## Power-time product of a thermo-optic phase shifter

A thermo-optic phase shifter has two basic figures: the steady power $P_\pi$ that adds a phase of $\pi$, and the time constant $\tau$ with which the phase follows a change of power. In a heat model with a single pole their product is

$$
P_\pi\,\tau=\frac{\lambda\,c_{\rm th}}{2\,n_T},\qquad n_T\equiv\frac{dn_{\rm eff}}{dT},
$$

where $\lambda$ is the vacuum wavelength and $c_{\rm th}$ the heat capacity per length. The derivation starts from the heat equation for a doped-silicon rib that carries its own heating current.

### Premises and conventions

The guide runs along $z$, and its cross-section is the same at every $z$. $T$ denotes the temperature rise above the heat sink.

1. **Heat flow.** The volumetric heat capacity $C(x,y)$ and the thermal conductivity $k(x,y)$ do not depend on temperature. With $q$ the heat produced per volume and time,
$$
C\,\frac{\partial T}{\partial t}=\nabla\cdot(k\nabla T)+q .
$$
2. **Fixed profile.** The temperature rise has the form $T=\theta(z,t)\,u(x,y)$, with $u\ge 0$ and $u=1$ at a reference point in the rib. The model requires the heat equation to hold after integration over the cross-section.
3. **Heating.** The electrical power $P(t)\ge 0$ is dissipated in the doped silicon and becomes heat there. It is spread along $z$ with a density $p(z,t)$, so that $\int p\,dz=P$. The density vanishes outside a heater of length $L$.
4. **Surroundings along the guide.** The same cross-section continues on both sides of the heater, far enough that $\theta$ and $\partial\theta/\partial z$ vanish at the ends. The ends are written as $z\to\pm\infty$.
5. **Optics.** The local effective index changes by $n_T\theta$ at fixed wavelength, with a constant $n_T>0$. The current acts on the index through $\theta$ alone, the length of the guide is fixed, and $\theta$ does not change while the light passes through.

The phase $\Phi$ is the propagation phase added by heating, counted positive when the optical path grows.

### From the heat equation to one variable

Insert $T=\theta u$ into the heat equation and integrate over the cross-section $\Sigma$. The temperature and the normal heat flux are continuous at the material interfaces, so the divergence theorem turns the transverse part into an integral over the outer boundary $\partial\Sigma$ with outward normal $n$:

$$
c_{\rm th}\frac{\partial\theta}{\partial t}=K\frac{\partial^2\theta}{\partial z^2}-g\,\theta+p(z,t),
$$

with the coefficients

$$
c_{\rm th}=\int_\Sigma C\,u\,dA,\qquad
K=\int_\Sigma k\,u\,dA,\qquad
g=-\oint_{\partial\Sigma}k\,\frac{\partial u}{\partial n}\,ds .
$$

Here $c_{\rm th}$ is the heat stored per length and per kelvin at the reference point. The coefficient $g$ is the heat lost to the sink per length, time and kelvin. It is positive because heat leaves through the boundary. Material outside the silicon counts in $c_{\rm th}$ with the weight $u$.

The local propagation constant is $2\pi n_{\rm eff}/\lambda$. Its change, summed along the guide, gives

$$
\Phi(t)=\frac{2\pi n_T}{\lambda}\,S(t),\qquad S(t)=\int_{-\infty}^{\infty}\theta(z,t)\,dz .
$$

The phase therefore depends on the temperature through the single number $S$. Integrate the equation for $\theta$ over $z$. The axial term contributes $K\,[\partial\theta/\partial z]_{-\infty}^{\infty}=0$, and what remains is

$$
c_{\rm th}\frac{dS}{dt}=P(t)-g\,S(t).
$$

This is the single-pole model. It holds for any distribution $p(z,t)$ of the heating along the guide.

### Power, time constant and product

In the steady state $dS/dt=0$, hence $S=P/g$ and

$$
\Phi=\frac{2\pi n_T}{\lambda g}\,P .
$$

Setting $\Phi=\pi$ gives

$$
P_\pi=\frac{\lambda g}{2n_T}.
$$

For a cold start, $S(0)=0$, the solution of the single-pole equation is

$$
S(t)=\frac{1}{c_{\rm th}}\int_0^t P(t')\,e^{-(t-t')/\tau}\,dt',\qquad \tau=\frac{c_{\rm th}}{g}.
$$

For a constant power switched on at $t=0$ it becomes $S=(P/g)(1-e^{-t/\tau})$, so $\tau$ is the time after which the fraction $1-1/e$ of the final phase is present.

The loss coefficient stands in the numerator of $P_\pi$ and in the denominator of $\tau$. It cancels in the product:

$$
\boxed{P_\pi\,\tau=\frac{\lambda g}{2n_T}\cdot\frac{c_{\rm th}}{g}=\frac{\lambda\,c_{\rm th}}{2n_T}}
$$

Better thermal isolation means a smaller $g$. If it leaves $c_{\rm th}$ and $n_T$ as they were, it lowers $P_\pi$ and raises $\tau$ by the same factor. If a change of structure also alters $c_{\rm th}$ but not $n_T$, the product changes in proportion to $c_{\rm th}$. The heater length $L$ does not appear: a longer heater needs a smaller temperature rise over a greater length, and the required $S$ stays the same.

### The product as an energy

The heat stored in the whole guide is $c_{\rm th}S$. A phase of $\pi$ requires $S_\pi=\lambda/(2n_T)$, so the stored heat is

$$
Q_\pi=c_{\rm th}S_\pi=\frac{\lambda c_{\rm th}}{2n_T}=P_\pi\tau .
$$

The same value follows from the heat balance after $P_\pi$ is switched on. The net inflow is $P_\pi-gS=P_\pi e^{-t/\tau}$, and its integral from $0$ to $\infty$ is $P_\pi\tau$.

This energy bounds the cost of reaching the phase $\pi$ from a cold start. Let the phase reach $\pi$ at time $t_1$. Integration of the single-pole equation gives the energy supplied up to then:

$$
W=\int_0^{t_1}P\,dt=Q_\pi+g\int_0^{t_1}S\,dt\;\ge\;P_\pi\tau ,
$$

because $P\ge 0$ implies $S\ge 0$. A constant power $rP_\pi$ with $r>1$ reaches $\pi$ when $r(1-e^{-t_1/\tau})=1$, hence

$$
t_1=\tau\ln\frac{r}{r-1},\qquad W=P_\pi\tau\;r\ln\frac{r}{r-1}.
$$

As $r\to\infty$, the factor $r\ln[r/(r-1)]$ tends to 1 and $W$ tends to the bound. Once $\pi$ is reached, lowering the power to $P_\pi$ makes $dS/dt=0$ and holds the phase.

### Other measures of speed

The numerical factor in the product depends on how speed is defined. The rise from one tenth to nine tenths of the final phase takes $t_{\rm r}=\tau\ln 9$, so

$$
P_\pi t_{\rm r}=\ln 9\;\frac{\lambda c_{\rm th}}{2n_T}.
$$

For a small power modulation proportional to $e^{i\omega t}$ about a bias, the phase amplitude is proportional to $1/(1+i\omega\tau)$. Its magnitude falls to $1/\sqrt2$ of the low-frequency value at $f_{\rm c}=1/(2\pi\tau)$. The corresponding ratio is

$$
\frac{P_\pi}{f_{\rm c}}=2\pi P_\pi\tau=\frac{\pi\lambda c_{\rm th}}{n_T}.
$$

### Heat that spreads along the guide

A uniformly heated section shows how axial conduction leaves $P_\pi$ unchanged. Let $p=P/L$ for $|z|<L/2$, and define $\ell=\sqrt{K/g}$. The steady equation is $\ell^2\theta''-\theta=-p/g$. Its even solution that decays at large $|z|$, with $\theta$ and $\theta'$ continuous at the heater ends, is

$$
\theta(z)=\frac{P}{gL}\times
\begin{cases}
1-e^{-L/2\ell}\cosh(z/\ell), & |z|\le L/2,\\[2pt]
\sinh(L/2\ell)\,e^{-|z|/\ell}, & |z|\ge L/2 .
\end{cases}
$$

The part outside the heater contributes the fraction

$$
\eta=\frac{\ell}{L}\left(1-e^{-L/\ell}\right)
$$

of the total $S$. The part inside contributes $1-\eta$, and the sum is $S=P/g$ for every $\ell$. The phase missing inside the heater is gained in the adjoining guide.

### Illustration: a directly heated doped-silicon rib

Take a doped-silicon rib in oxide, heated over $L=$ 100 µm and used at $\lambda=$ 1550 nm. The model has these assumed parameters:

- an index coefficient $n_T=$ 2 × 10⁻⁴ K⁻¹;
- one volumetric heat capacity for silicon and oxide, 1.6 J cm⁻³ K⁻¹;
- a cross-section weighted with $u$ of 5 µm², silicon and oxide together;
- a loss coefficient $g=$ 5 W m⁻¹ K⁻¹;
- a silicon cross-section weighted with $u$ of 0.3 µm², which alone conducts heat along $z$.

The doped silicon is given the compiled thermal conductivity of silicon, 130 W m⁻¹ K⁻¹ (Ioffe Institute).

The heat capacity per length is the volumetric value times the weighted area, $c_{\rm th}=$ 8.00 × 10⁻⁶ J m⁻¹ K⁻¹. The product is then

$$
P_\pi\tau=\frac{\lambda c_{\rm th}}{2n_T}=Q_\pi ,
$$

which equals 31 nJ.

For comparison, a second version of the model has $g$ reduced by a factor of 10, with $c_{\rm th}$, $n_T$ and $K$ unchanged. The formulas above give:

| Quantity | First version | Isolated version |
|---|---|---|
| $P_\pi$ (mW) | 19.4 | 1.94 |
| $\tau$ (µs) | 1.60 | 16 |
| $P_\pi\tau$ (nJ) | 31 | 31 |
| $\ell$ (µm) | 2.79 | 8.83 |
| Share $\eta$ of the phase from outside the heater (%) | 2.79 | 8.83 |
| $\theta$ at mid-heater for $\Phi=\pi$ (K) | 38.7 | 38.6 |

The isolated version saves power by the factor by which it is slower, and the stored heat is the same in both.

A drive pulse of 4 $P_\pi$ brings the first version from cold to $\Phi=\pi$ in 0.460 µs and supplies 35.7 nJ. The excess over $P_\pi\tau$, 4.67 nJ, is the heat lost to the sink during the pulse. These values belong to the model with its assumed parameters.

The bound $W\ge P_\pi\tau$ for reaching $\Phi=\pi$ from a cold start is illustrated by the energy $W$ that a constant power supplies up to the time $t_1$, plotted against $t_1$ for $g=$ 5 W m⁻¹ K⁻¹ (first version) and 0.5 W m⁻¹ K⁻¹ (isolated version), with $\lambda=$ 1550 nm, $n_T$ and $c_{\rm th}$ held fixed. For short pulses both curves approach the same energy $P_\pi\tau$. For longer pulses the first version needs increasingly more energy than the isolated one, because it loses more heat to the sink before the phase reaches $\pi$.

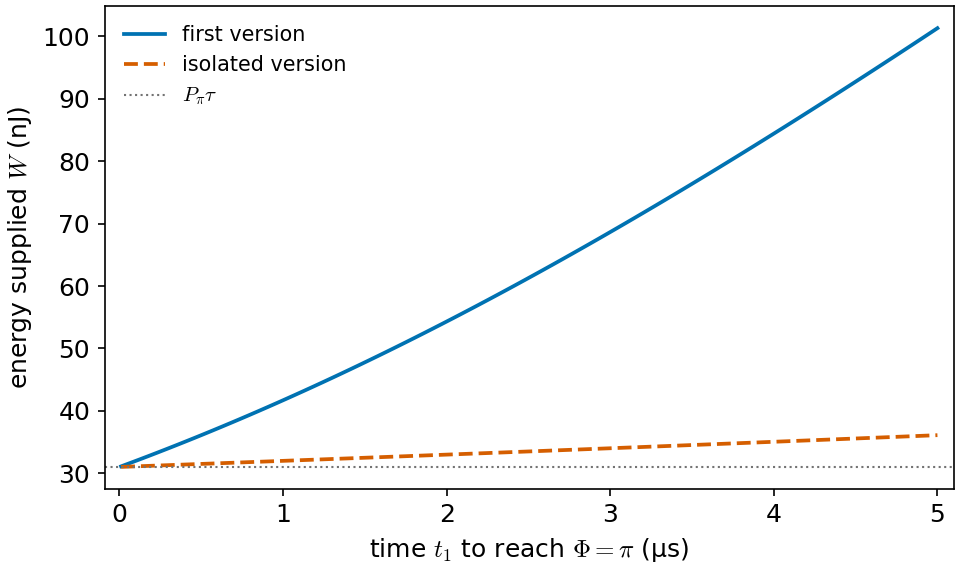

